Dear colleague,

The solvation free energy of a molecule can be read directly from one converged set of site correlation functions, without repeating the calculation at intermediate coupling strengths. For the partial series expansion closure of order $n$ (PSE-$n$), the result derived below is

$$
\beta\mu=\rho\sum_\gamma\int d\mathbf r\left[\frac{h_\gamma^2}{2}-c_\gamma-\frac{h_\gamma c_\gamma}{2}-\Theta(h_\gamma)\,\frac{t_\gamma^{\,n+1}}{(n+1)!}\right],\qquad t_\gamma=-\beta u_\gamma+h_\gamma-c_\gamma .
$$

Without the last term it is the hypernetted-chain (HNC) result, and with $n=1$ it is the Kovalenko–Hirata (KH) result. I derive it from stated premises and then evaluate it for a small model of ethane in methanol.

## 1. Premises and conventions

One rigid solute molecule is held fixed in a solvent at temperature $T$, with $\beta=1/k_BT$. The solvent is an open system at fixed chemical potential. Each solvent molecule carries sites labelled $\gamma$, and far from the solute every site has the same number density $\rho$, the density of molecules.

The solute acts on site $\gamma$ at position $\mathbf r$ through a bounded potential energy $u_\gamma(\mathbf r)$, which is the sum of the contributions of all solute sites. The density of site $\gamma$ around the solute is $\rho g_\gamma(\mathbf r)$, and $h_\gamma=g_\gamma-1$. Three premises enter.

**Premise A: site–site linear relation.** The direct correlation functions $c_\gamma$ satisfy

$$
\rho h_\gamma(\mathbf r)=\sum_{\gamma'}\int d\mathbf r'\,\chi_{\gamma\gamma'}(|\mathbf r-\mathbf r'|)\,c_{\gamma'}(\mathbf r'). \tag{1}
$$

Here $\chi_{\gamma\gamma'}$ is the covariance of the site densities in the pure solvent,

$$
\chi_{\gamma\gamma'}(|\mathbf r-\mathbf r'|)=\langle\delta\rho_\gamma(\mathbf r)\,\delta\rho_{\gamma'}(\mathbf r')\rangle_0 .
$$

It does not depend on the solute. As a covariance in an isotropic fluid it obeys $\chi_{\gamma\gamma'}(r)=\chi_{\gamma'\gamma}(r)$.

**Premise B: closure.** At each point, $1+h_\gamma=f(t_\gamma)$ with $t_\gamma=-\beta u_\gamma+h_\gamma-c_\gamma$. For HNC, $f(t)=e^t$. For PSE-$n$, with integer $n\ge1$,

$$
f_n(t)=\begin{cases}e^t, & t\le0,\\[2pt] \displaystyle\sum_{i=0}^{n}\frac{t^i}{i!}, & t>0.\end{cases}\tag{2}
$$

**Premise C: a smooth branch.** The solute potential is switched on along a path $u_\gamma(\mathbf r;\lambda)$, with $u_\gamma=0$ at $\lambda=0$ and the full potential at $\lambda=1$. Along the path, $h_\gamma$ and $c_\gamma$ are continuously differentiable in $\lambda$ and start from $h_\gamma=c_\gamma=0$. They decay fast enough that the integrals below converge and can be differentiated under the integral sign.

A dot will mean $\partial/\partial\lambda$.

## 2. The charging integral

Let $U_\lambda$ be the total solute–solvent energy. The excess chemical potential of the solute at infinite dilution is the reversible work of switching on this energy:

$$
\beta\mu(\lambda)=-\ln\left\langle e^{-\beta U_\lambda}\right\rangle_0 ,
$$

where the average is over the pure solvent. Differentiation gives

$$
\beta\dot\mu=\frac{\langle\beta\dot U_\lambda e^{-\beta U_\lambda}\rangle_0}{\langle e^{-\beta U_\lambda}\rangle_0}=\langle\beta\dot U_\lambda\rangle_\lambda ,
$$

an average in the presence of the partly coupled solute. Since $U_\lambda$ is a sum of $u_\gamma$ over all solvent sites, its average requires just the site densities $\rho g_\gamma$:

$$
\beta\mu=\int_0^1 d\lambda\;\rho\sum_\gamma\int d\mathbf r\;(1+h_\gamma)\,\beta\dot u_\gamma .\tag{3}
$$

Within an integral equation theory, $h_\gamma$ in (3) is the function supplied by premises A and B. The task is to show that the integrand is then a total derivative with respect to $\lambda$.

The definition of $t_\gamma$ gives $\beta u_\gamma=h_\gamma-c_\gamma-t_\gamma$. Hence

$$
(1+h_\gamma)\beta\dot u_\gamma=(1+h_\gamma)\dot h_\gamma-\dot c_\gamma-h_\gamma\dot c_\gamma-(1+h_\gamma)\dot t_\gamma .\tag{4}
$$

The first two terms are already derivatives, of $h_\gamma+h_\gamma^2/2$ and of $-c_\gamma$. The third needs premise A and the fourth needs premise B.

## 3. The term $h\dot c$: symmetry of the solvent response

Multiply (1) by $\dot c_\gamma$, integrate and sum:

$$
\rho\sum_\gamma\int d\mathbf r\,h_\gamma\dot c_\gamma=\sum_{\gamma\gamma'}\iint d\mathbf r\,d\mathbf r'\;\dot c_\gamma(\mathbf r)\,\chi_{\gamma\gamma'}(|\mathbf r-\mathbf r'|)\,c_{\gamma'}(\mathbf r').
$$

The solvent function $\chi$ does not change with $\lambda$, so differentiating (1) and multiplying by $c_\gamma$ gives

$$
\rho\sum_\gamma\int d\mathbf r\,\dot h_\gamma c_\gamma=\sum_{\gamma\gamma'}\iint d\mathbf r\,d\mathbf r'\;c_\gamma(\mathbf r)\,\chi_{\gamma\gamma'}(|\mathbf r-\mathbf r'|)\,\dot c_{\gamma'}(\mathbf r').
$$

Exchange the names $\gamma\leftrightarrow\gamma'$ and $\mathbf r\leftrightarrow\mathbf r'$ in the second double integral. By the symmetry of $\chi$ it equals the first. The two left sides are therefore equal, and their sum is the derivative of a product:

$$
\rho\sum_\gamma\int d\mathbf r\,h_\gamma\dot c_\gamma=\frac12\frac{d}{d\lambda}\,\rho\sum_\gamma\int d\mathbf r\,h_\gamma c_\gamma .\tag{5}
$$

This equality holds after summation over sites and integration over space. The derivation does not assert it at each point separately.

## 4. The term $(1+h)\dot t$: a primitive of the closure

By premise B, $(1+h_\gamma)\dot t_\gamma=f(t_\gamma)\dot t_\gamma$. Define

$$
\Phi(t)=\int_0^t f(x)\,dx .
$$

Both forms of $f$ are continuous, including at $t=0$, where the two pieces of (2) equal 1. Therefore $\Phi$ is continuously differentiable and the chain rule gives

$$
(1+h_\gamma)\dot t_\gamma=\frac{d}{d\lambda}\Phi(t_\gamma).\tag{6}
$$

For HNC,

$$
\Phi(t)=e^t-1=h .
$$

The same holds for PSE-$n$ where $t\le0$. Where $t>0$, integrate the polynomial term by term and set $j=i+1$:

$$
\Phi(t)=\sum_{i=0}^{n}\frac{t^{i+1}}{(i+1)!}=\sum_{j=1}^{n+1}\frac{t^j}{j!}.
$$

The closure itself says $h=\sum_{j=1}^{n}t^j/j!$ in this region. The primitive contains one further term, so

$$
\Phi(t)=h+\frac{t^{n+1}}{(n+1)!}\qquad(t>0).
$$

To combine the regions, note that $f_n$ is strictly increasing. For $t\le0$ this follows from the exponential, and for $t>0$ the derivative is a polynomial with positive terms. With $f_n(0)=1$, $h$ and $t$ have the same sign. Thus

$$
\Phi(t_\gamma)=h_\gamma+\Theta(h_\gamma)\frac{t_\gamma^{\,n+1}}{(n+1)!},\tag{7}
$$

where $\Theta$ is the unit step. Its value at zero does not matter, since $t_\gamma$ vanishes there.

## 5. Assembling the result

Insert (5) and (6) into the integrated form of (4):

$$
\rho\sum_\gamma\int d\mathbf r\,(1+h_\gamma)\beta\dot u_\gamma
=\frac{d}{d\lambda}\,\rho\sum_\gamma\int d\mathbf r\left[h_\gamma+\frac{h_\gamma^2}{2}-c_\gamma-\frac{h_\gamma c_\gamma}{2}-\Phi(t_\gamma)\right].\tag{8}
$$

The bracket vanishes at $\lambda=0$, because $h_\gamma$, $c_\gamma$ and $t_\gamma$ vanish there. Integrating from 0 to 1 therefore leaves its value at full coupling.

For HNC, $\Phi=h_\gamma$ cancels the linear $h_\gamma$:

$$
\boxed{\;\beta\mu_{\rm HNC}=\rho\sum_\gamma\int d\mathbf r\left[\frac{h_\gamma^2}{2}-c_\gamma-\frac{h_\gamma c_\gamma}{2}\right]\;}\tag{9}
$$

For PSE-$n$, (7) leaves the additional term:

$$
\boxed{\;\beta\mu_{n}=\rho\sum_\gamma\int d\mathbf r\left[\frac{h_\gamma^2}{2}-c_\gamma-\frac{h_\gamma c_\gamma}{2}-\Theta(h_\gamma)\frac{t_\gamma^{\,n+1}}{(n+1)!}\right]\;}\tag{10}
$$

**The KH case.** For $n=1$ and $h_\gamma>0$, the closure reads $1+h_\gamma=1+t_\gamma$, so $t_\gamma=h_\gamma$. The subtracted term is $\Theta(h_\gamma)h_\gamma^2/2$. It removes the quadratic term wherever the solvent is enriched:

$$
\beta\mu_{\rm KH}=\rho\sum_\gamma\int d\mathbf r\left[\Theta(-h_\gamma)\frac{h_\gamma^2}{2}-c_\gamma-\frac{h_\gamma c_\gamma}{2}\right].\tag{11}
$$

**The case $n=2$.** Where $h_\gamma>0$, the closure is $h_\gamma=t_\gamma+t_\gamma^2/2$. Its positive root is $t_\gamma=\sqrt{1+2h_\gamma}-1$, and the subtracted term is $t_\gamma^3/6$.

**The limit of large $n$.** At any fixed $t>0$, $t^{n+1}/(n+1)!\to0$ and $f_n(t)\to e^t$. Both the closure and the free energy integrand then pass pointwise into their HNC forms.

**Path independence and response.** Equation (8) holds for every smooth path that meets premise C. Two such paths that end at the same correlation functions give the same free energy. For a small change $\delta u_\gamma$ along a smooth branch, the same equation states

$$
\delta(\beta\mu)=\rho\sum_\gamma\int d\mathbf r\;g_\gamma(\mathbf r)\,\beta\,\delta u_\gamma(\mathbf r).\tag{12}
$$

The density profile is thus the derivative of the closed-form free energy with respect to the solute potential.

## 6. A check at weak coupling

Replace $u_\gamma$ by $\varepsilon u_\gamma$ and assume a branch with $h_\gamma=O(\varepsilon)$. To second order every closure can be inverted as

$$
t_\gamma=h_\gamma-\frac{a_\gamma h_\gamma^2}{2}+O(\varepsilon^3).
$$

Here $a_\gamma=0$ for KH at points with $h_\gamma>0$, and $a_\gamma=1$ otherwise. Consequently

$$
c_\gamma=-\varepsilon\beta u_\gamma+h_\gamma-t_\gamma=-\varepsilon\beta u_\gamma+\frac{a_\gamma h_\gamma^2}{2}+O(\varepsilon^3).
$$

To the same order, the subtracted term in (10) is $(1-a_\gamma)h_\gamma^2/2$. The quadratic terms in $h_\gamma$ cancel, and the integrand becomes

$$
\varepsilon\beta u_\gamma+\tfrac12h_\gamma\,\varepsilon\beta u_\gamma+O(\varepsilon^3).
$$

The leading part of (1) is $\rho h_\gamma=-\varepsilon\beta\sum_{\gamma'}\int\chi_{\gamma\gamma'}u_{\gamma'}$. Therefore

$$
\beta\mu=\varepsilon\beta\rho\sum_\gamma\int d\mathbf r\,u_\gamma-\frac{\varepsilon^2\beta^2}{2}\sum_{\gamma\gamma'}\iint d\mathbf r\,d\mathbf r'\,u_\gamma(\mathbf r)\chi_{\gamma\gamma'}u_{\gamma'}(\mathbf r')+O(\varepsilon^3).
$$

These are the mean of $\beta U$ and minus half its variance in the pure solvent. They coincide with the first two terms of the cumulant expansion of $-\ln\langle e^{-\beta U}\rangle_0$. HNC and all PSE-$n$ closures share them, given the same $\chi$.

## 7. Ethane in methanol: a two-region model

For the illustration I reduce the problem to two spherical regions around ethane: a repulsive core (region 1) and an attractive first shell (region 2). Methanol has two sites, a methyl group M and a hydroxyl group O. The temperature is set to 298 K. All other parameters are assumed, so the resulting free energies belong to this model.

The assumed solvent density is 15 molecules per nm³. The assumed outer radii of core and shell are 0.30 nm and 0.50 nm. The mean numbers of methanol molecules in these volumes of pure solvent are then

- core: $N_1=\rho\,\tfrac{4\pi}{3}r_1^3$, which equals 1.70;
- shell: $N_2=\rho\,\tfrac{4\pi}{3}(r_2^3-r_1^3)$, which equals 6.16.

The assumed energies are 20 kJ/mol for either methanol site in the core, and −1.5 kJ/mol for M and −1.0 kJ/mol for O in the shell. They include both methyl groups of ethane.

**Solvent response.** All functions are taken as constant within a region, and $h=c=0$ outside the shell. Both sites of a methanol molecule are counted in the same region, so they share one value $h_i$. Let $S_{ij}$ be the covariance of the molecule numbers in regions $i$ and $j$ of pure methanol. The assumed values are $S_{11}$ = 0.35, $S_{22}$ = 1.2 and $S_{12}=S_{21}$ = −0.25. The regional form of (1) is

$$
N_ih_i=\sum_{j=1}^{2}S_{ij}C_j,\qquad C_j=c_{{\rm M}j}+c_{{\rm O}j}.
$$

The matrix is symmetric, so the argument of Section 3 carries over with $\rho\int d\mathbf r$ replaced by $\sum_iN_i$. With $D=S_{11}S_{22}-S_{12}^2$, inversion gives

$$
C_1=\frac{S_{22}N_1h_1-S_{12}N_2h_2}{D},\qquad
C_2=\frac{S_{11}N_2h_2-S_{12}N_1h_1}{D}.
$$

**Solving the closure.** Equal $h_i$ for the two sites implies equal $t_i$, because $f$ is strictly increasing. Adding the definitions of $t$ for M and O yields

$$
2t_i=-B_i+2h_i-C_i,\qquad B_i=\beta(u_{{\rm M}i}+u_{{\rm O}i}).\tag{13}
$$

In the core I look for a solution with $t_1<0$, so $h_1=e^{t_1}-1$ for all three closures. Combining (13) for $i=1$ with the expression for $C_1$ gives the shell enrichment explicitly:

$$
h_2=\frac{S_{22}N_1h_1-D\,(2h_1-2t_1-B_1)}{S_{12}N_2}.
$$

The shell equation, (13) with $i=2$, is then a single equation for $t_1$. For $h_2>0$ it uses $t_2=\ln(1+h_2)$ for HNC, $t_2=\sqrt{1+2h_2}-1$ for PSE-2, and $t_2=h_2$ for KH.

**Free energy.** Summing (10) over both sites and both regions gives

$$
\beta\mu_n=\sum_{i=1}^{2}N_i\left[h_i^2-C_i-\frac{h_iC_i}{2}\right]-2N_2\frac{t_2^{\,n+1}}{(n+1)!}.\tag{14}
$$

The factor 2 in the last term counts the two methanol sites. For HNC that term is absent. The numerical solutions are:

| Closure | Shell enrichment $h_2$ | Subtracted term (kJ/mol) | $\mu$ (kJ/mol) |
|---|---:|---:|---:|
| HNC | 0.3835 | 0 | −5.553 |
| PSE-2 | 0.3818 | 0.180 | −5.538 |
| KH | 0.3640 | 2.02 | −5.329 |

The shell enrichment falls from HNC through PSE-2 to KH, while $\mu$ rises in the same order.

**Checking the charging work.** Path independence permits a direct check without solving the equations again. Scale the final functions to $sh_i$ and $sC_i$, with $0\le s\le1$. Equation (13) then prescribes the potential along the path,

$$
B_i(s)=2sh_i-sC_i-2t(sh_i),
$$

where $t(h)$ is the inverse closure. It starts at zero and ends at the assumed $B_i$. Numerical integration of $\sum_iN_i(1+sh_i)\,dB_i/ds$ for KH gives −5.329 kJ/mol, in agreement with the table. The corresponding integrals for HNC and PSE-2 also reproduce their table entries.

**Matching formula and closure.** If the KH correlation functions are inserted into the HNC expression (9), the result is −3.308 kJ/mol instead of −5.329 kJ/mol. The error is the omitted term $N_2h_2^2/\beta$, or 2.02 kJ/mol. In this model it exceeds the difference of 0.224 kJ/mol between the consistent KH and HNC results. The free energy expression must therefore belong to the closure that produced the correlation functions.

The curve for KH functions in the HNC expression lies above both consistent results over the whole range, and it climbs as the shell becomes more attractive. Plotted is the difference of each free energy from the consistent HNC value against the shell energy $u_{{\rm M}2}$ of the methyl site, with $u_{{\rm O}2}$ fixed at −1.0 kJ/mol, the temperature at 298 K and all other parameters as above. The vertical line marks the energy used in the table.

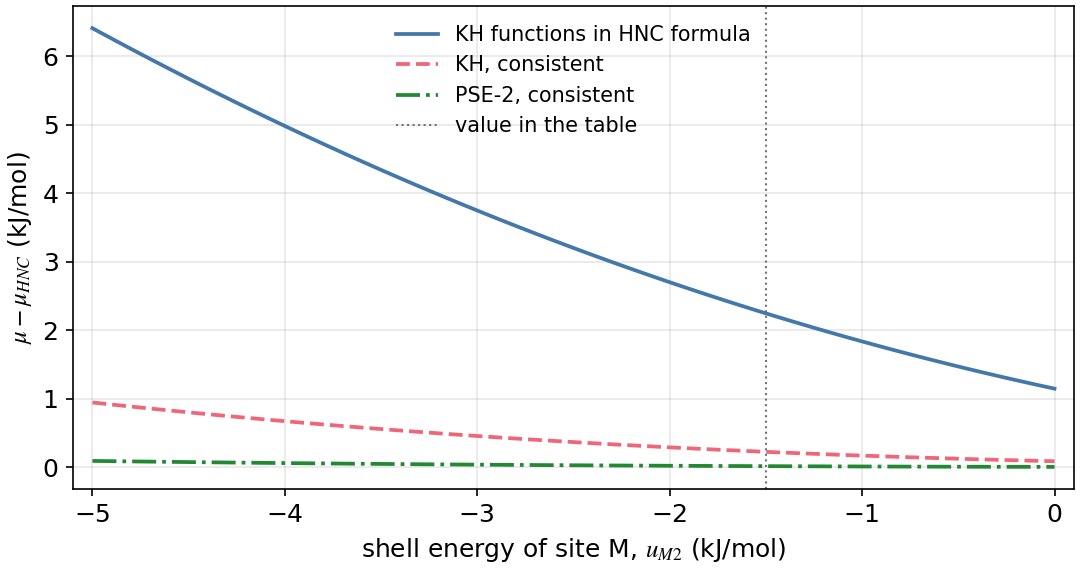

